# Crack-like void on a grain boundary, fed by surface diffusion

## 1. Premises and conventions

A void lies on a flat grain boundary in a metal line and grows along it. The problem is two-dimensional, and fluxes are volumes per unit depth and time.

1. The void is empty and symmetric about the boundary plane. Its tip advances at speed $v$.
2. Surface energy $\gamma_s$ and boundary energy $\gamma_b$ are isotropic, with $0<\gamma_b<2\gamma_s$.
3. Atoms move by diffusion along the void surface and the grain boundary. The products of diffusivity and layer thickness are $D_s\delta_s$ and $D_b\delta_b$. The atomic volume is $\Omega$.
4. The grains are rigid, and elastic energy is left out of the chemical potential.
5. Voids repeat periodically. The distance from a tip to the middle of the boundary ligament is $L$.
6. The load is given as $\sigma$, the mean normal stress over the ligament, positive in tension.
7. Local equilibrium holds at the tip: surface tensions balance along the boundary, and the chemical potential is continuous.

Let $\xi$ be the distance behind the tip along the boundary plane, and $h(\xi)$ the half-thickness of the void. Arc length $s$ runs along the upper surface, starting at the tip. The tangent makes an angle $\theta(s)$ with the plane, so

$$\frac{dh}{ds}=\sin\theta,\qquad \kappa=-\frac{d\theta}{ds}.$$

The curvature $\kappa$ is positive where the void is convex. At the tip, the boundary pulls forward with $\gamma_b$ and each surface pulls back with $\gamma_s\cos\psi$, where $\psi=\theta(0)$. Hence

$$2\gamma_s\cos\psi=\gamma_b .$$

Thus $\psi$ is half the dihedral angle.

## 2. Equation for the steady surface

Depositing a volume $\Omega$ on a convex void wall reduces the surface area by $\kappa\Omega$. Relative to a flat, stress-free surface,

$$\mu_s=-\gamma_s\Omega\kappa=\gamma_s\Omega\,\frac{d\theta}{ds}.$$

By the Nernst–Einstein relation, the flux in the direction of a coordinate $l$ is $-(D\delta/k_BT)\,d\mu/dl$. Flux toward the tip runs against $s$, so

$$J_s=\frac{D_s\delta_s}{k_BT}\frac{d\mu_s}{ds}=B\frac{d^2\theta}{ds^2},\qquad B=\frac{D_s\delta_s\gamma_s\Omega}{k_BT}.$$

Far behind the tip the wall is flat, with half-thickness $h_\infty$ and no flux. At a fixed point of the solid, the half-thickness grows at the rate $v\,dh/d\xi$. All material removed farther back must pass this point on its way to the tip:

$$J_s=v\int_\xi^\infty\frac{dh}{d\xi'}\,d\xi'=v(h_\infty-h).$$

With $q=(v/B)^{1/3}$, the two expressions for $J_s$ give

$$\frac{d^2\theta}{ds^2}=q^3(h_\infty-h). \tag{1}$$

## 3. Small slope

For $\psi\ll1$, $s\simeq\xi$ and $\theta\simeq dh/d\xi$. Put $u=h_\infty-h$. Equation (1) becomes

$$\frac{d^3u}{d\xi^3}=-q^3u .$$

Trial solutions $e^{r\xi}$ require $r^3=-q^3$, so $r=-q$ or $r=q(1\pm i\sqrt3)/2$. The complex pair grows with $\xi$ and is excluded by the flat far wall. The condition $h(0)=0$ then gives

$$h=h_\infty(1-e^{-q\xi}).$$

The tip slope is $qh_\infty=\psi$, and the tip curvature is $\kappa_0=-h''(0)=q^2h_\infty$. Therefore

$$h_\infty=\psi\left(\frac Bv\right)^{1/3},\qquad \kappa_0=\psi\left(\frac vB\right)^{1/3}.$$

## 4. Finite angle

Differentiate (1) with respect to $s$, use $dh/ds=\sin\theta$, and set $z=qs$:

$$\frac{d^3\theta}{dz^3}=-\sin\theta. \tag{2}$$

Neither $v$ nor $B$ appears in (2). The decaying solution with $\theta(0)=\psi$ therefore fixes two pure numbers,

$$C=-\theta_z(0),\qquad H=\theta_{zz}(0).$$

The definition of curvature gives $\kappa_0=Cq$, and (1) at the tip gives $h_\infty=H/q$.

To find $C$ and $H$, expand in an amplitude $\epsilon$:

$$\theta=\epsilon e^{-z}+c_3\epsilon^3e^{-3z}+c_5\epsilon^5e^{-5z}+\dots$$

Write (2) as $\theta_{zzz}+\theta=\theta^3/3!-\theta^5/5!+\dots$ and compare powers of $\epsilon$.

- Order $\epsilon^3$: $(1-3^3)c_3=1/3!$.
- Order $\epsilon^5$: the cube contributes $3c_3/3!=c_3/2$, so $(1-5^3)c_5=c_3/2-1/5!$.

Setting $z=0$ in $\theta$ and its derivatives gives, through fifth order,

$$\psi=\epsilon+c_3\epsilon^3+c_5\epsilon^5,$$
$$C=\epsilon+3c_3\epsilon^3+5c_5\epsilon^5,\qquad H=\epsilon+9c_3\epsilon^3+25c_5\epsilon^5. \tag{3}$$

Inverting the first relation to third order, $\epsilon=\psi-c_3\psi^3$, yields

$$C=\psi+2c_3\psi^3,\qquad H=\psi+8c_3\psi^3 .$$

Since $c_3<0$, both corrections are negative, and the correction to thickness is four times that to curvature. For $\psi\to0$, both numbers reduce to $\psi$, as in Section 3.

## 5. Flux and stress in the boundary

Inserting an atom into the boundary lets the normal stress $\sigma_n$ do work $\Omega\sigma_n$, so $\mu_b=-\Omega\sigma_n$. Let $x$ run from the tip into the ligament. The boundary flux is

$$J_b=A\frac{d\sigma_n}{dx},\qquad A=\frac{D_b\delta_b\Omega}{k_BT}.$$

Rigid grains separate at a uniform rate $\dot\delta$, and the deposited atoms fill the gap. Hence $dJ_b/dx=-\dot\delta$. Symmetry gives $J_b(L)=0$, so

$$J_b=\dot\delta(L-x).$$

Integrating $d\sigma_n/dx=J_b/A$ from the tip stress $\sigma_0$,

$$\sigma_n=\sigma_0+\frac{\dot\delta}{A}\left(Lx-\frac{x^2}{2}\right).$$

The mean over $0<x<L$ is

$$\sigma=\sigma_0+\frac{\dot\delta L^2}{3A}. \tag{4}$$

**Matching at the tip.** Continuity of potential, $-\Omega\sigma_0=-\gamma_s\Omega\kappa_0$, gives $\sigma_0=\gamma_sCq$. Two surfaces each deliver $vh_\infty$, so

$$\dot\delta L=2vh_\infty=2BHq^2 .$$

**Condition for a steady tip.** While the tip advances by $1/q$, the ligament length $L$ falls by $1/q$, a fraction $1/(qL)$. In the same time $1/(qv)$ the grains separate by

$$\frac{\dot\delta}{qv}=\frac{2h_\infty}{qL},$$

which is the same fraction of the void thickness $2h_\infty$. Treating $L$ as fixed, and omitting rigid separation from (1), thus requires $qL\gg1$. The flat far wall also requires a void half-length $a$ with $qa\gg1$. The value $h_\infty$ is the half-thickness left behind the tip before later rigid separation adds to it.

## 6. Speed as a function of stress

Define $\Delta=D_s\delta_s/(D_b\delta_b)$. Then $B/A=\gamma_s\Delta$, and (4) becomes

$$\frac{\sigma}{\gamma_s}=Cq+Gq^2,\qquad G=\frac23\,\Delta LH. \tag{5}$$

The first term is the stress needed at the curved tip. The second drives atoms through the boundary. With

$$S=\frac{4G\sigma}{C^2\gamma_s},$$

the positive root and the speed are

$$q=\frac{C}{2G}\left(\sqrt{1+S}-1\right),\qquad v=Bq^3. \tag{6}$$

**Low stress, $S\ll1$.** Here $\sqrt{1+S}-1\to S/2$, so $q\to\sigma/(C\gamma_s)$ and

$$v\to B\left(\frac{\sigma}{C\gamma_s}\right)^3 .$$

In this limit $S=(8/3)(H/C)\,\Delta\,qL$. Since $qL\gg1$, the cubic law requires $(H/C)\Delta\ll1$.

**High stress, $S\gg1$.** Here $\sqrt{1+S}-1\to\sqrt S$, so $q\to\sqrt{\sigma/(G\gamma_s)}$ and

$$v\to B\left(\frac{3\sigma}{2\gamma_s\Delta LH}\right)^{3/2}.$$

**Between the limits.** Let $\phi=\sigma_0/\sigma=\gamma_sCq/\sigma$. Equation (5) gives

$$\frac{d\ln\sigma}{d\ln q}=\frac{C+2Gq}{C+Gq}=2-\phi .$$

Since $v\propto q^3$ at fixed $L$, the local stress exponent is

$$n=\frac{d\ln v}{d\ln\sigma}=\frac{3}{2-\phi}.$$

It falls from 3 to 3/2 as $\phi$ falls from 1 to 0.

The plot below shows the tip speed from (6), in units of $B(C/2G)^3$, against $S$, together with its two limits; $B$, $C$ and $G$ are held fixed. The full curve bends gradually from the cubic law to the 3/2 power and stays below both limits. Where these cross, at $S=4$, each exceeds the full result by a factor of 4.2.

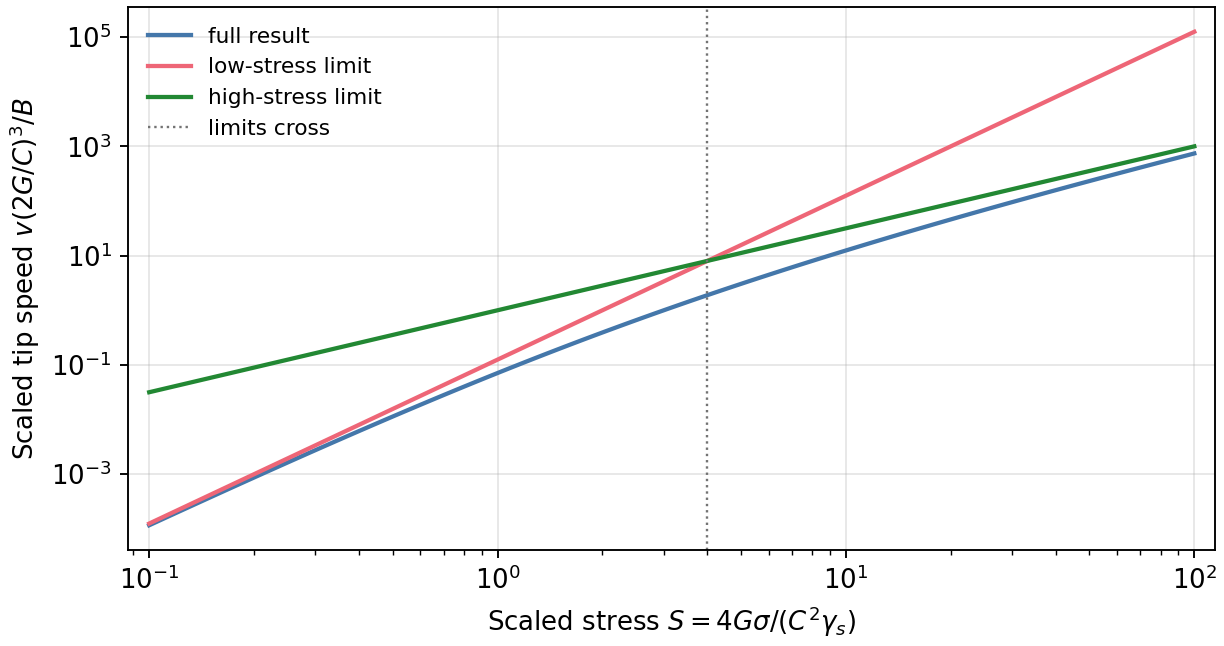

## 7. Numerical illustration: a model metal line

The temperature is 600 K and the mean ligament stress is 100 MPa. All other inputs are assumed parameters of the model:

| Assumed quantity | Value |
|---|---|
| $\gamma_s$ | 1.2 J/m² |
| $\gamma_b$ | 0.4 J/m² |
| $\Omega$ | 0.017 nm³ |
| $D_s\delta_s$ | 10⁻²⁴ m³/s |
| $D_b\delta_b$ | 5 × 10⁻²³ m³/s |
| $L$ | 2000 nm |
| $a$ | 500 nm |

**Angle.** The tip balance gives $\psi=$ 1.40 rad. Solving the first relation in (3) gives $\epsilon=$ 1.42, hence $C=$ 1.37 and $H=$ 1.27. At the tip, the truncated series leaves a residual $|\theta_{zzz}+\sin\theta|$ of 0.0058 in (2), below one hundredth.

**Tip speed.** The diffusivity ratio is $\Delta=$ 0.0200, and $B=$ 2.46 × 10⁻³³ m⁴/s. Then $S=$ 6.02, and (6) gives

- decay length $1/q=$ 30.0 nm,
- void thickness $2h_\infty=$ 76.1 nm,
- tip speed $v=$ 0.091 nm/s.

**Conditions.** The values $qL=$ 67 and $qa=$ 17 both exceed ten.

**Regime.** The tip stress is $\sigma_0=$ 54.8 MPa, so $\phi=$ 0.548 and $n=$ 2.07. The low-stress formula alone would give 0.56 nm/s, and the high-stress formula 0.30 nm/s. Both exceed $v$, because each assigns the whole stress to one of the two positive terms in (5).